A phosphorus atom in silicon has a nuclear spin prepared in a superposition of up and down. Its electron is then removed, but leaves at a random, unrecorded moment, after a mean time $\tau$. Until it leaves, it turns the phase of the superposition by one extra full turn every 17 ns. In this calculation, for a strong magnetic field and an electron that starts spin down, each run is a tiny arrow pointing along its final phase. The arrows are laid head to tail, earliest departures first, and scaled so that all the runs together have length 1.

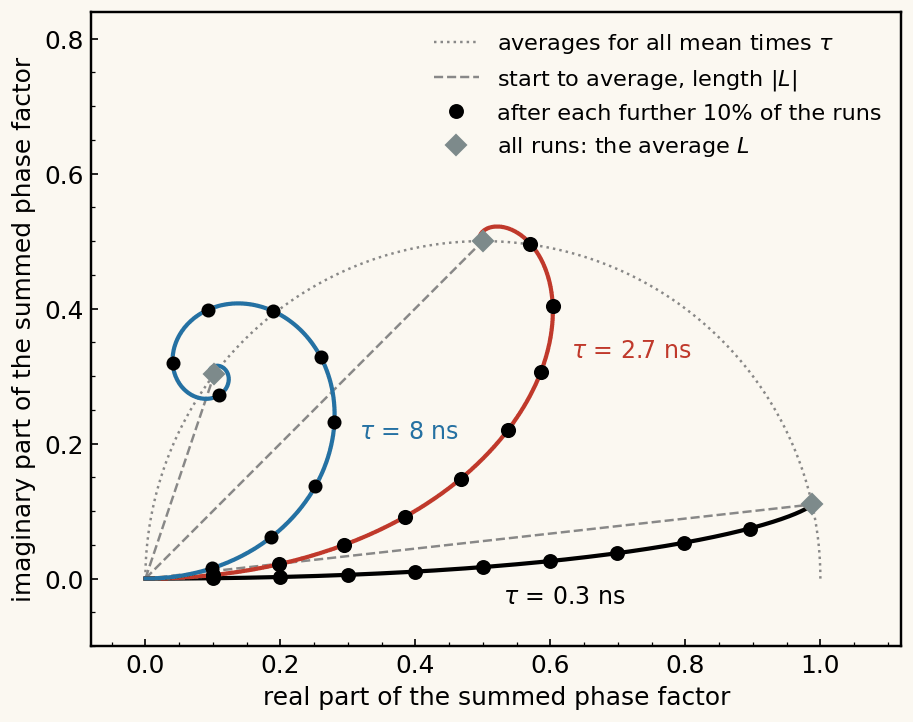

**Davit:** The blue path ends much nearer the start than the black one. So the nuclei fade while they wait, and each late run adds less.

**Leilani:** I say no run fades. They only point in different directions.

**Davit:** How would the figure know the difference?

**Leilani:** By the black dots. Each marks another 10% of the runs. Along the black path, how far apart are they?

**Davit:** About 0.1.

**Leilani:** Now take blue, high on its arch: the dot near (0.26, 0.33) and the next, near (0.19, 0.40).

**Davit:** That's 0.07 across and 0.07 up, so $\sqrt{0.07^2+0.07^2}\approx 0.10$. The same! If late runs were fading, the dots would crowd together along the curve. All right, every run counts fully. Then what has shrunk?

**Leilani:** The dashed line, from the start to the diamond. Its length $|L|$ is the fraction of the superposition's coherence that survives averaging. Try red.

**Davit:** The diamond is at (0.5, 0.5), so 0.71. A path of length 1 gets only that far, because it bends. But why does blue bend more, if every electron turns its nucleus at the same rate?

**Leilani:** Find where each path heads straight up. There the phase has made a quarter turn, which takes about 4 ns on either path. On red, two steps remain before the diamond, so about 20% of the electrons are still in place. Count the steps on blue.

**Davit:** Far more. Most of its runs still have turning to do, and they curl back over the earlier ones.

**Leilani:** And a pulse applied afterwards, the same in every run?

**Davit:** It could rotate the whole drawing, but not uncurl it. The dashed line would keep its length. So what is the dotted arc for?

**Leilani:** It holds the diamonds for every possible $\tau$. In real devices, the tunnelling used to read out spins typically takes microseconds or longer. Where would that diamond sit?

**Davit:** Follow the arc from black through red to blue, and keep going… Almost back at the start. Every arrow at full length, and next to nothing left of the sum.